# Loss of disturb tolerance under one-third-voltage biasing

We modelled a 10 nm ferroelectric memory cell whose switching time grows as $\exp(E_a/E)$, where $E$ is the field and $E_a=18$ MV/cm the activation field, a round value chosen with hafnium-zirconium oxide in mind. Without non-idealities, a cell written at 3 V tolerates $1.6\times10^5$ write-length pulses at one third of that voltage. Figure 1 shows the factor by which each of three effects, acting alone, reduces this tolerance.

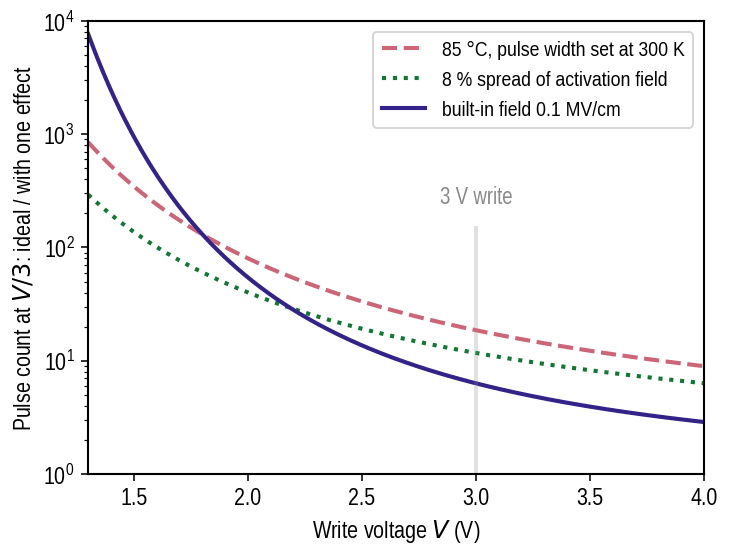

**Figure 1.** Reduction of the tolerated pulse count at $V/3$, relative to the ideal cell at the same write voltage $V$. Dashed: operation at 85 °C, assuming $E_a\propto1/T$. Dotted: 8 % standard deviation of $E_a$, with 90 % of the film written and 10 % disturbed. Solid: built-in field that opposes the write and assists the disturb. Grey line: 3 V write.

None of the effects is negligible: even at 4 V, the weakest costs a factor of about 3. At 3 V, heating costs most, and the built-in field least. The order changes towards lower voltage, and to the left of the crossing between the solid and dashed curves the built-in field dominates.

The reversal follows from how the losses scale. For heating and spread, the logarithm of the loss varies as $1/V$, so halving the voltage squares the factor. The solid curve climbs much faster. Squaring its value of about 6 at 3 V gives roughly 40, and at 1.5 V the curve lies more than a decade above that. The built-in field stays at 0.1 MV/cm while the disturb field shrinks, so its share rises from 10 % of the applied disturb field at 3 V to 20 % at 1.5 V.

A larger loss factor does not mean a shorter-lived cell. The ideal count at 1.5 V is $e^{24}\approx2.6\times10^{10}$, which far outweighs any loss drawn there. The price is a slower write: the ideal pulse lengthens from 81 ns to about 33 µs.